# Ligand concentration that brings two deposition potentials together

## Statement

A solution contains a nobler metal ion A of valence $n_A$ and a less noble metal ion B of valence $n_B$. A ligand L binds A as the complex $\mathrm{AL}_p$ with stability constant $\beta$. Let $c_A$ be the total concentration of dissolved A, $[\mathrm L]$ the concentration of free ligand, $E_A^0$ the standard potential of A and $E_B$ the Nernst potential of B in the same solution. Define

$$K=c_A\exp\!\left[\frac{n_AF\,(E_A^0-E_B)}{RT}\right]. \tag{1}$$

**Equality condition.** The equilibrium potentials of pure A and pure B coincide if and only if

$$1+\beta[\mathrm L]^p=K. \tag{2}$$

**Required free ligand.** If $E_B$ does not depend on $[\mathrm L]$, a positive solution exists if and only if $K>1$. It is unique:

$$[\mathrm L]^*=\left(\frac{K-1}{\beta}\right)^{1/p}. \tag{3}$$

**Strongly bound form.** At equality the fraction of A held in the complex is $1-1/K$. When $K\gg1$, A is held almost wholly as $\mathrm{AL}_p$, and (2) becomes

$$\beta[\mathrm L]^p\simeq c_A\exp\!\left[\frac{n_AF\,(E_A^0-E_B)}{RT}\right]. \tag{4}$$

**Ligand shared with B.** Suppose that B forms $\mathrm{BL}_p$ with stability constant $\beta_B>0$, that A and B have the same valence $n$, and that A is the nobler metal in the ligand-free solution. With total concentration $c_B$ of B and

$$\rho=\frac{c_A}{c_B}\exp\!\left[\frac{nF(E_A^0-E_B^0)}{RT}\right]>1, \tag{5}$$

the potentials can be made equal if and only if $\beta/\beta_B>\rho$. The free ligand needed is then

$$[\mathrm L]^*=\left(\frac{\rho-1}{\beta-\rho\beta_B}\right)^{1/p}. \tag{6}$$

## Premises and conventions

1. Electrode reactions are written as reductions. All potentials refer to one reference electrode, with the same constant liquid-junction contribution for A and B.
2. The temperature $T$ is uniform, and each metal is considered at equilibrium with its own ion, without net current.
3. Each metal is pure, so its activity is 1. The result concerns the equilibrium potentials of the two separate pure metals.
4. Concentration symbols denote concentrations divided by $c^\circ=1$ mol/L. They are therefore pure numbers, and so are $\beta$ and $\beta_B$.
5. Activity coefficients are constant and are absorbed into the standard potentials and stability constants. Activities can then be replaced by the concentrations of premise 4.
6. Dissolved A occurs as free ion and as $\mathrm{AL}_p$. Dissolved B occurs as free ion and, where stated, as one ligand complex. Complex formation is at equilibrium.
7. The pH is fixed. The symbol $[\mathrm L]$ counts uncomplexed ligand in all its protonation states, and the stability constants are conditional constants for that pH.

Premise 7 leaves the form of the equations unchanged. Let $[\mathrm L]_0$ be the concentration of the protonation state that binds the metal. At fixed pH, the protonation equilibria give $[\mathrm L]=\alpha[\mathrm L]_0$ with a constant $\alpha$. If $\beta_0$ is the stability constant written with $[\mathrm L]_0$, then

$$[\mathrm{AL}_p]=\beta_0[\mathrm A][\mathrm L]_0^p=\frac{\beta_0}{\alpha^p}[\mathrm A][\mathrm L]^p .$$

The conditional constant is therefore $\beta=\beta_0/\alpha^p$, and the product $\beta[\mathrm L]^p$ equals $\beta_0[\mathrm L]_0^p$.

## Proof of the equality condition

### Step 1: the potential depends on the free ion

For the electrode reaction

$$\mathrm A^{n_A+}+n_A e^-\rightleftharpoons \mathrm A(s),$$

equilibrium requires the electrochemical potentials to balance:

$$\mu_A^\circ+RT\ln[\mathrm A]+n_AF\phi_S+n_A\tilde\mu_e=\mu_{A(s)}. \tag{7}$$

Here $\phi_S$ is the electric potential of the solution, $\tilde\mu_e$ the molar electrochemical potential of electrons in the metal, $\mu_A^\circ$ the standard chemical potential of the free ion and $\mu_{A(s)}$ the chemical potential of the pure metal.

A voltmeter compares the electrochemical potentials of electrons in the two terminals. The reference electrode has a fixed potential relative to its own electrolyte, and the liquid-junction contribution is constant by premise 1, so its electron term follows $-F\phi_S$ up to a constant. The measured potential is consequently

$$E_A=-\frac{\tilde\mu_e}{F}-\phi_S+C,$$

where the constant $C$ belongs to the reference electrode and the liquid junction. Solving (7) for $\tilde\mu_e$ and inserting it removes $\phi_S$:

$$E_A=\frac{\mu_A^\circ-\mu_{A(s)}}{n_AF}+C+\frac{RT}{n_AF}\ln[\mathrm A].$$

The terms independent of concentration form the standard potential, so

$$E_A=E_A^0+\frac{RT}{n_AF}\ln[\mathrm A]. \tag{8}$$

The logarithm contains the concentration of free A. The ligand acts on $E_A$ by changing this concentration.

### Step 2: complex formation fixes the free ion

The definition of the stability constant is

$$\beta=\frac{[\mathrm{AL}_p]}{[\mathrm A][\mathrm L]^p}. \tag{9}$$

Conservation of A gives

$$c_A=[\mathrm A]+[\mathrm{AL}_p]=[\mathrm A]\left(1+\beta[\mathrm L]^p\right).$$

Hence

$$[\mathrm A]=\frac{c_A}{1+\beta[\mathrm L]^p},\qquad
\theta_A=\frac{[\mathrm{AL}_p]}{c_A}=\frac{\beta[\mathrm L]^p}{1+\beta[\mathrm L]^p}, \tag{10}$$

where $\theta_A$ is the bound fraction. Substitution into (8) yields

$$E_A=E_A^0+\frac{RT}{n_AF}\left[\ln c_A-\ln\left(1+\beta[\mathrm L]^p\right)\right]. \tag{11}$$

The same potential follows when the complex is written as the reactant,

$$\mathrm{AL}_p+n_Ae^-\rightleftharpoons\mathrm A(s)+p\,\mathrm L.$$

Replacing $[\mathrm A]$ in (8) by $[\mathrm{AL}_p]/(\beta[\mathrm L]^p)$ gives

$$E_A=\left(E_A^0-\frac{RT}{n_AF}\ln\beta\right)+\frac{RT}{n_AF}\ln\frac{[\mathrm{AL}_p]}{[\mathrm L]^p}.$$

The bracket is the standard potential of the complex. Because the free ion and the complex are at equilibrium, the two descriptions give one electrode potential. The shift due to the ligand must therefore be counted once.

### Step 3: equate the potentials

Setting $E_A=E_B$ in (11) and multiplying by $n_AF/(RT)$ gives

$$\ln\left(1+\beta[\mathrm L]^p\right)=\ln c_A+\frac{n_AF(E_A^0-E_B)}{RT}.$$

Exponentiation gives (2). Each operation is reversible, so the condition is both necessary and sufficient.

The quantity $K$ also has a direct meaning. If all of A were free, its potential would be

$$E_A^{\mathrm{free}}=E_A^0+\frac{RT}{n_AF}\ln c_A,$$

and (1) can be written as

$$K=\exp\!\left[\frac{n_AF(E_A^{\mathrm{free}}-E_B)}{RT}\right].$$

Thus $K$ is the factor by which the free-ion concentration of A must be reduced from $c_A$ to reach the potential $E_B$.

### Step 4: existence and uniqueness at fixed $E_B$

For fixed $E_B$, the right side of (2) is constant. The left side is continuous, equals 1 at $[\mathrm L]=0$, increases strictly and grows without bound. It therefore takes each value $K>1$ at one positive $[\mathrm L]$, and no value $K\le1$ at a positive $[\mathrm L]$. Solving (2) gives (3).

## Proof of the strongly bound form

At equality, (2) gives $\beta[\mathrm L]^p=K-1$. Insertion into (10) yields

$$\theta_A=\frac{K-1}{K}=1-\frac1K.$$

The unbound fraction is $1/K$. Requiring this fraction to be small is therefore the same as requiring $K\gg1$, and replacing $K-1$ by $K$ gives (4).

Let $[\mathrm L]_{\mathrm{sb}}=(K/\beta)^{1/p}$ be the concentration obtained from (4) at fixed $E_B$. Its ratio to the solution (3) is

$$\frac{[\mathrm L]_{\mathrm{sb}}}{[\mathrm L]^*}=\left(1-\frac1K\right)^{-1/p}
=1+\frac{1}{pK}+O(K^{-2}). \tag{12}$$

The strongly bound form thus asks for slightly more ligand than (3) when $K$ is large. The potential reached with that ligand follows from (11):

$$E_A-E_B=\frac{RT}{n_AF}\left[\ln K-\ln(1+K)\right]
=-\frac{RT}{n_AF}\ln\left(1+\frac1K\right).$$

The negative sign shows that $E_A$ then lies below $E_B$, by an amount that vanishes as $K\to\infty$.

## Sensitivity of the required concentration

Differentiating (11) with respect to $\ln[\mathrm L]$ gives

$$\frac{\partial E_A}{\partial\ln[\mathrm L]}=-\frac{pRT}{n_AF}\,\theta_A. \tag{13}$$

The slope is proportional to the bound fraction. It vanishes as the ligand is removed and approaches $-pRT/(n_AF)$ as binding becomes complete.

For the inverse question, take the logarithm of (3) and differentiate at fixed $\beta$:

$$d\ln[\mathrm L]^*=\frac{1}{p}\frac{K}{K-1}\,d\ln K. \tag{14}$$

Equation (1) gives

$$d\ln K=d\ln c_A-\frac{n_AF}{RT}\,dE_B$$

at constant temperature and standard potential. A lower total concentration of A therefore reduces the ligand requirement, while a lower potential of B raises it. In the strongly bound limit, $[\mathrm L]^*$ is proportional to $c_A^{1/p}$ and depends exponentially on $E_B$.

## Ligand shared with B

### The coupled condition

Let B form $\mathrm{BL}_q$ with stability constant $\beta_B$. The argument of steps 1 and 2 applies to B and gives

$$E_B=E_B^0+\frac{RT}{n_BF}\left[\ln c_B-\ln\left(1+\beta_B[\mathrm L]^q\right)\right]. \tag{15}$$

Condition (2) still holds, but $K$ now depends on $[\mathrm L]$ through $E_B$. Let $D=E_A-E_B$, and let $D_0$ be its value without ligand. Subtracting (15) from (11) gives

$$D=D_0-\frac{RT}{F}\left[\frac{\ln(1+\beta[\mathrm L]^p)}{n_A}-\frac{\ln(1+\beta_B[\mathrm L]^q)}{n_B}\right]. \tag{16}$$

The ligand lowers both potentials. The gap closes by the difference between the two shifts.

### Equal valence and equal ligand number

Set $n_A=n_B=n$ and $q=p$. The definition (5) means $\rho=\exp[nFD_0/(RT)]$, and $\rho>1$ states that A is nobler before ligand is added. The requirement $D=0$ becomes

$$\frac{1+\beta[\mathrm L]^p}{1+\beta_B[\mathrm L]^p}=\rho. \tag{17}$$

Multiplying out and collecting the ligand terms gives

$$(\beta-\rho\beta_B)[\mathrm L]^p=\rho-1.$$

The right side is positive. A positive $[\mathrm L]$ therefore requires $\beta>\rho\beta_B$, and under this condition division gives (6). If $\beta\le\rho\beta_B$, the left side is zero or negative and there is no solution.

The obstruction can be expressed as a voltage. When $\beta>\beta_B$, the ratio on the left of (17) increases strictly with $[\mathrm L]$, since its derivative with respect to $y=[\mathrm L]^p$ is

$$\frac{\beta-\beta_B}{(1+\beta_By)^2}>0.$$

Its limit for $y\to\infty$ is $\beta/\beta_B$. The gap can consequently be reduced by less than

$$\Delta E_{\mathrm{lim}}=\frac{RT}{nF}\ln\frac{\beta}{\beta_B}, \tag{18}$$

however much free ligand the equations are given. Equality is possible precisely when $D_0<\Delta E_{\mathrm{lim}}$. Strong binding of A alone is therefore not enough: the ratio $\beta/\beta_B$ must exceed $\rho$.

## From free ligand to total ligand

Equations (3) and (6) specify free ligand. The total ligand concentration also includes the ligand held by both metals:

$$C_L=[\mathrm L]+p\,c_A\frac{\beta[\mathrm L]^p}{1+\beta[\mathrm L]^p}
+q\,c_B\frac{\beta_B[\mathrm L]^q}{1+\beta_B[\mathrm L]^q}. \tag{19}$$

The factors $p$ and $q$ count ligands per complex. Each term increases with $[\mathrm L]$, and the first grows without bound. Each positive $C_L$ therefore corresponds to one positive free-ligand concentration.

## Numerical illustration: a copper(II) citrate and nickel(II) model

Consider a model bath with A representing copper(II), B representing weakly complexed nickel(II), and L representing citrate. Both valences are 2 and each model complex contains one ligand, so $n=2$ and $p=q=1$. The given conditions are $T=$ 298.15 K, $c_A=$ 0.05, $c_B=$ 0.5 and $[\mathrm L]=$ 0.5, with concentrations in mol/L.

The assumed standard potentials are $E_A^0=$ 0.35 V and $E_B^0=$ −0.25 V. The assumed conditional stability constants are $\beta=$ 10⁶ and $\beta_B=$ 100. The results below belong to this model.

**Gap without ligand.** The Nernst potentials differ by

$$D_0=E_A^0-E_B^0+\frac{RT}{2F}\ln\frac{c_A}{c_B},$$

which is 0.570 V. The corresponding factor is $\rho=$ 1.92 × 10¹⁹.

**Effect of the given ligand.** Equations (11) and (15) give:

| Quantity | Value |
|---|---:|
| $E_A$ with ligand | 0.143 V |
| $E_B$ with ligand | −0.309 V |
| Remaining gap $E_A-E_B$ | 0.452 V |
| Total ligand $C_L$ from (19) | 1.04 mol/L |

**Can more ligand close the gap?** If B bound no ligand, (3) would return the formal value $[\mathrm L]^*=$ 1.92 × 10¹³ mol/L, which is larger than the given free-ligand concentration. With the assumed binding of B, even this formal solution disappears: $\beta/\beta_B=$ 10000 is smaller than $\rho$. By (18), the gap can close by less than 0.118 V, which is smaller than $D_0$. No free-ligand concentration makes the two potentials equal in this model.

Why do the two potentials stay apart as ligand is added? The plot shows $E_A$ and $E_B$ against free ligand at $T=$ 298.15 K, with $c_A=$ 0.05 and $c_B=$ 0.5 in mol/L, $\beta=$ 10⁶ and $\beta_B=$ 100. The potential of A begins to fall at a much lower ligand concentration, which narrows the gap, but once B is also largely bound the two curves fall almost in parallel and the remaining gap persists.

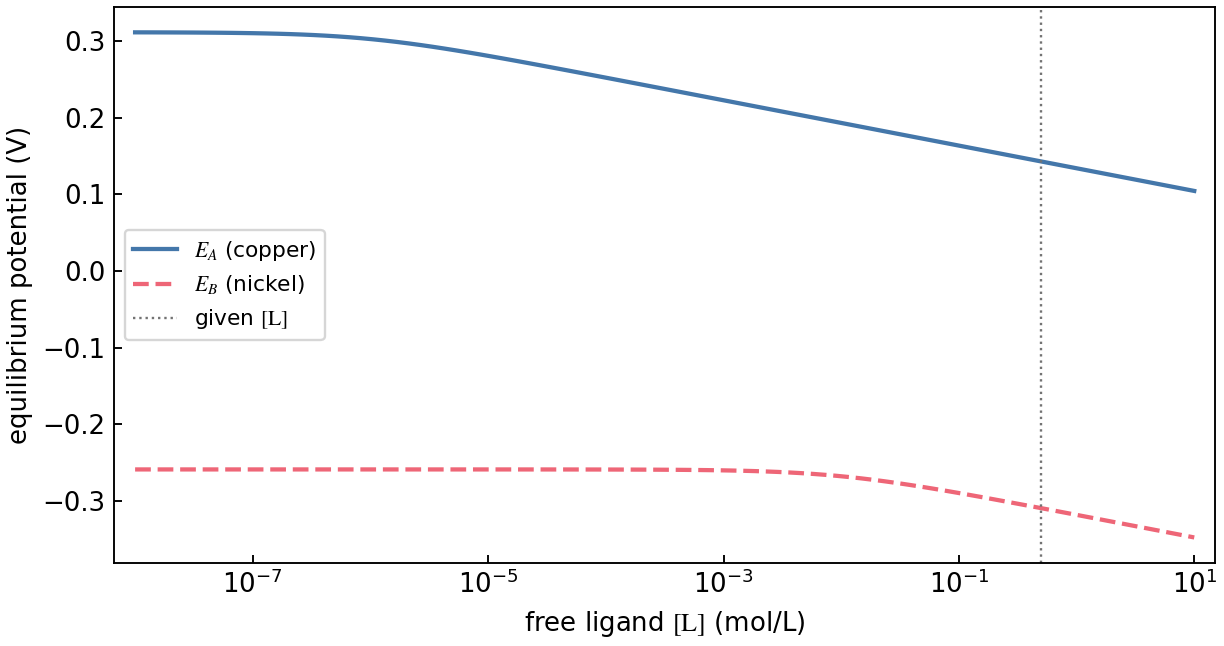

**Binding strength needed.** The equality condition can instead be solved for the stability constant at the given $[\mathrm L]$. Using the ligand-bearing potential $E_B$ from the table in (1) gives $K=$ 9.81 × 10²⁰. Equation (2) then requires

$$\beta_{\mathrm{req}}=\frac{K-1}{[\mathrm L]},$$

or $\beta_{\mathrm{req}}=$ 1.96 × 10²¹. With this constant in place of the assumed $\beta$, and the other model parameters unchanged, a free-ligand concentration of 0.5 mol/L brings the pure-metal equilibrium potentials together at −0.309 V.